\section*{Charge collection in a field-free slot between recombining trenches}

\textbf{Question.} My pixel model has a field-free silicon slot between two deep trenches. The slot is 0.7 $\mu$m wide and 6 $\mu$m deep, and its sidewalls are passivated with aluminium oxide, which I describe by a surface recombination velocity $S$. Light enters from the back and creates electrons right at the back surface, evenly across the width. The back surface reflects them, and the junction at the other end collects every electron that reaches it. What fraction is collected, and how does it depend on $S$, the width $w$ and the depth $d$?

\subsection*{Answer}

With $\beta=Sw/(2D)$, where $D$ is the electron diffusivity, the collected fraction is
\begin{equation}
\eta=\sum_{n=0}^{\infty}\frac{2\sin^2x_n}{x_n\,(x_n+\sin x_n\cos x_n)}\;\operatorname{sech}\frac{2x_nd}{w},
\qquad x_n\tan x_n=\beta,\quad x_n>0 .
\label{eq:result}
\end{equation}
The derivation solves the diffusion problem by modes across the width. A second expansion, along the depth, then checks it.

\subsubsection*{Premises}

Let $y$ run across the slot, $-w/2\le y\le w/2$, and let $z$ run from the junction edge at $z=0$ to the back at $z=d$. Nothing depends on the third coordinate. $N(y,z)$ is the steady excess electron density. The electrons are minority carriers at low injection, $D$ is constant, there is no electric field, and there is no recombination in the volume. Particle conservation then gives
\begin{equation}
\frac{\partial^2N}{\partial y^2}+\frac{\partial^2N}{\partial z^2}=0 .
\label{eq:laplace}
\end{equation}

The boundary conditions are as follows.
\begin{itemize}
\item The junction removes every arriving electron: $N(y,0)=0$.
\item Each sidewall removes a flux $SN$, with $S>0$. The outward diffusion flux supplies it, so
\begin{equation}
\mp D\,\frac{\partial N}{\partial y}=SN\quad\text{at } y=\pm\frac w2 .
\label{eq:wall}
\end{equation}
\item Electrons are generated at the back at a rate $G$ per unit area. The back reflects, so all of them enter the slot. The flux towards the junction is $+D\,\partial N/\partial z$, hence
\begin{equation}
D\,\frac{\partial N}{\partial z}=G\quad\text{at } z=d .
\label{eq:back}
\end{equation}
\end{itemize}

The collected fraction is the flux through $z=0$ divided by the supply:
\begin{equation}
\eta=\frac{1}{Gw}\int_{-w/2}^{w/2}D\,\frac{\partial N}{\partial z}\bigg|_{z=0}dy .
\label{eq:def}
\end{equation}

These conditions fix $N$ among solutions with square-integrable gradient. The difference $v$ of two such solutions obeys the same equations with $G=0$. Multiplying $\nabla^2v=0$ by $v$ and integrating by parts gives
\begin{equation}
\int|\nabla v|^2\,dy\,dz+\frac SD\int_{\text{walls}}v^2\,dz=0 .
\end{equation}
Both terms are non-negative, so $v$ is constant, and $v=0$ at $z=0$ makes it zero. Reflecting $y\to-y$ leaves the problem unchanged, so the unique solution is even in $y$.

\subsubsection*{Modes across the width}

Put $u=2y/w$ and look for even products $\phi(u)Z(z)$. Equation~\eqref{eq:laplace} separates into $\phi''=-\lambda\phi$ and $Z''=(4\lambda/w^2)Z$. The wall condition~\eqref{eq:wall} becomes $\phi'(1)=-\beta\phi(1)$, and evenness gives $\phi'(0)=0$. Multiplying the first equation by $\phi$ and integrating over $0<u<1$ yields
\begin{equation}
\lambda\int_0^1\phi^2\,du=\int_0^1\phi'^2\,du+\beta\,\phi(1)^2>0 .
\end{equation}
The right side is positive because it could vanish only for a constant $\phi$ with $\phi(1)=0$. So $\lambda=x_n^2$ with $x_n>0$, $\phi_n=\cos(x_nu)$, and the wall condition reads $x_n\sin x_n=\beta\cos x_n$, that is
\begin{equation}
x_n\tan x_n=\beta .
\label{eq:roots}
\end{equation}

On each interval $(n\pi,\,n\pi+\pi/2)$, $n=0,1,2,\dots$, the left side rises continuously from $0$ to $\infty$ and meets $\beta$ once. On the intervals between them the tangent is negative and there is no root. Thus $n\pi<x_n<n\pi+\pi/2$.

This is a regular Sturm--Liouville problem, so the $\phi_n$ are orthogonal and complete on $0<u<1$. The uniform supply is expanded as $1=\sum_nc_n\cos(x_nu)$, convergent in the mean square. The two integrals needed are
\begin{equation}
\int_0^1\cos(x_nu)\,du=\frac{\sin x_n}{x_n},\qquad
\int_0^1\cos^2(x_nu)\,du=\frac{x_n+\sin x_n\cos x_n}{2x_n},
\end{equation}
and their ratio is
\begin{equation}
c_n=\frac{2\sin x_n}{x_n+\sin x_n\cos x_n}.
\label{eq:cn}
\end{equation}

\subsubsection*{Solution and collected flux}

The depth factor that vanishes at $z=0$ is $\sinh(2x_nz/w)$. Write
\begin{equation}
N=\sum_nA_n\cos\frac{2x_ny}{w}\,\sinh\frac{2x_nz}{w}.
\end{equation}
Matching the back condition~\eqref{eq:back} mode by mode gives
\begin{equation}
D A_n\,\frac{2x_n}{w}\cosh\frac{2x_nd}{w}=G\,c_n .
\end{equation}
The flux into the junction is therefore
\begin{equation}
D\,\frac{\partial N}{\partial z}\bigg|_{z=0}=G\sum_nc_n\operatorname{sech}\frac{2x_nd}{w}\,\cos\frac{2x_ny}{w}.
\end{equation}
The hyperbolic secant makes this series converge uniformly in $y$, so it may be integrated term by term. The average of $\cos(2x_ny/w)$ over the width is $\sin x_n/x_n$. Equation~\eqref{eq:def} becomes
\begin{equation}
\eta=\sum_nb_n\operatorname{sech}\frac{2x_nd}{w},\qquad
b_n=c_n\frac{\sin x_n}{x_n}=\frac{2\sin^2x_n}{x_n(x_n+\sin x_n\cos x_n)},
\label{eq:eta}
\end{equation}
which is equation~\eqref{eq:result}.

The weights $b_n$ are positive, since $\sin x_n\cos x_n>0$ on the intervals that hold the roots. Averaging the expansion of 1 over the width gives $\sum_nb_n=1$. Hence $0<\eta<1$.

\subsubsection*{Weak and strong sidewall recombination}

Equation~\eqref{eq:roots} gives $\sin^2x_n=\beta^2/(x_n^2+\beta^2)$ and $\sin x_n\cos x_n=\beta x_n/(x_n^2+\beta^2)$, so
\begin{equation}
b_n=\frac{2\beta^2}{x_n^2\,(x_n^2+\beta^2+\beta)} .
\end{equation}

\textbf{Weak.} Let $\beta\to0$ with $\Lambda=d\sqrt{2S/(Dw)}=(2d/w)\sqrt\beta$ held fixed. Since $x\tan x\ge x^2$ on $(0,\pi/2)$, we have $x_0^2\le\beta\to0$, and then $x_0^2/\beta\to1$ because $x\tan x/x^2\to1$. It follows that $b_0\to1$. The other weights sum to $1-b_0\to0$, so
\begin{equation}
\eta\to\operatorname{sech}\Lambda .
\label{eq:weak}
\end{equation}
This is collection over a depth $d$ with diffusion length $\sqrt{D\tau}$ and sidewall lifetime $\tau=w/(2S)$.

\textbf{Strong.} For $S\to\infty$ the roots tend to $(n+\tfrac12)\pi$. Each term of the sum is at most $\operatorname{sech}(2\pi nd/w)$, which is summable, so the limit may be taken term by term:
\begin{equation}
\eta\to\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\operatorname{sech}\frac{(2n+1)\pi d}{w}.
\end{equation}

\subsubsection*{Check: count the electrons lost at the walls}

Let $k_m=(m+\tfrac12)\pi/d$ and $M_m(y)=\int_0^dN\sin(k_mz)\,dz$. Multiply equation~\eqref{eq:laplace} by $\sin(k_mz)$ and integrate twice by parts. With $N(y,0)=0$, $\cos(k_md)=0$ and $\sin(k_md)=(-1)^m$,
\begin{equation}
M_m''-k_m^2M_m=-(-1)^m\frac GD .
\end{equation}
The even solution that satisfies the wall condition is
\begin{equation}
M_m=\frac{(-1)^mG}{Dk_m^2}\left[1-\frac{S\cosh k_my}{S\cosh q_m+Dk_m\sinh q_m}\right],\qquad q_m=\frac{k_mw}{2}.
\end{equation}
At the wall, $N=(2/d)\sum_mM_m\sin(k_mz)$, and $\int_0^d\sin(k_mz)\,dz=1/k_m$. Both walls together remove $2S\int_0^dN(w/2,z)\,dz$. Dividing by $Gw$ and using particle balance,
\begin{equation}
1-\eta=\frac wd\sum_{m=0}^{\infty}(-1)^m\frac{\beta\tanh q_m}{q_m^2\,(\beta+q_m\tanh q_m)} .
\label{eq:loss}
\end{equation}
This series needs no roots, and it must give the same $\eta$ as equation~\eqref{eq:result}.

\subsubsection*{Numbers for your slot}

Take $w=$ 0.7 $\mu$m and $d=$ 6 $\mu$m, with an assumed diffusivity $D=$ 30 cm$^2$/s and an assumed velocity $S=$ 100 cm/s for the passivated sidewalls. The results belong to this model slot.

\begin{itemize}
\item The recombination parameter is $\beta=$ 1.17 × 10⁻⁴.
\item The lowest root is $x_0=$ 0.01080. Its decay length $w/(2x_0)=$ 32.4 $\mu$m is longer than the slot is deep.
\item All terms with $n\ge1$ together contribute less than $\operatorname{sech}(2\pi d/w)=$ 8.2 × 10⁻²⁴, because $x_n>\pi$ and their weights sum to less than 1.
\item Equation~\eqref{eq:result} gives $\eta=$ 98.31\%, so 1.69\% of the electrons recombine at the sidewalls.
\item The wall count~\eqref{eq:loss} gives a loss of 1.69\%.
\end{itemize}

For these values the model slot collects \textbf{98.31\%} of the electrons generated at its back.

The sidewall recombination velocity $S$ is varied in the plot of $\eta$, with $D=$ 30 cm$^2$/s held fixed, for your slot, for one with the width halved to 0.35 $\mu$m, and for one with the depth doubled to 12 $\mu$m. Collection is nearly complete at the lowest $S$ and almost vanishes at the highest. In between, halving the width lowers the collected fraction, and doubling the depth lowers it further.

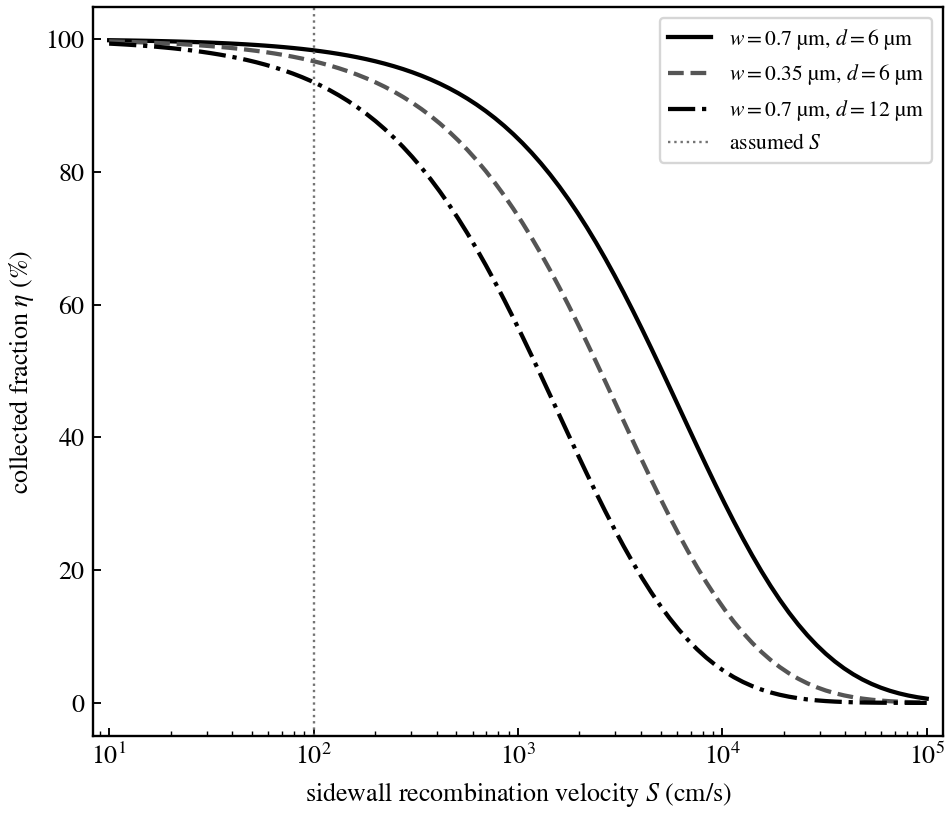

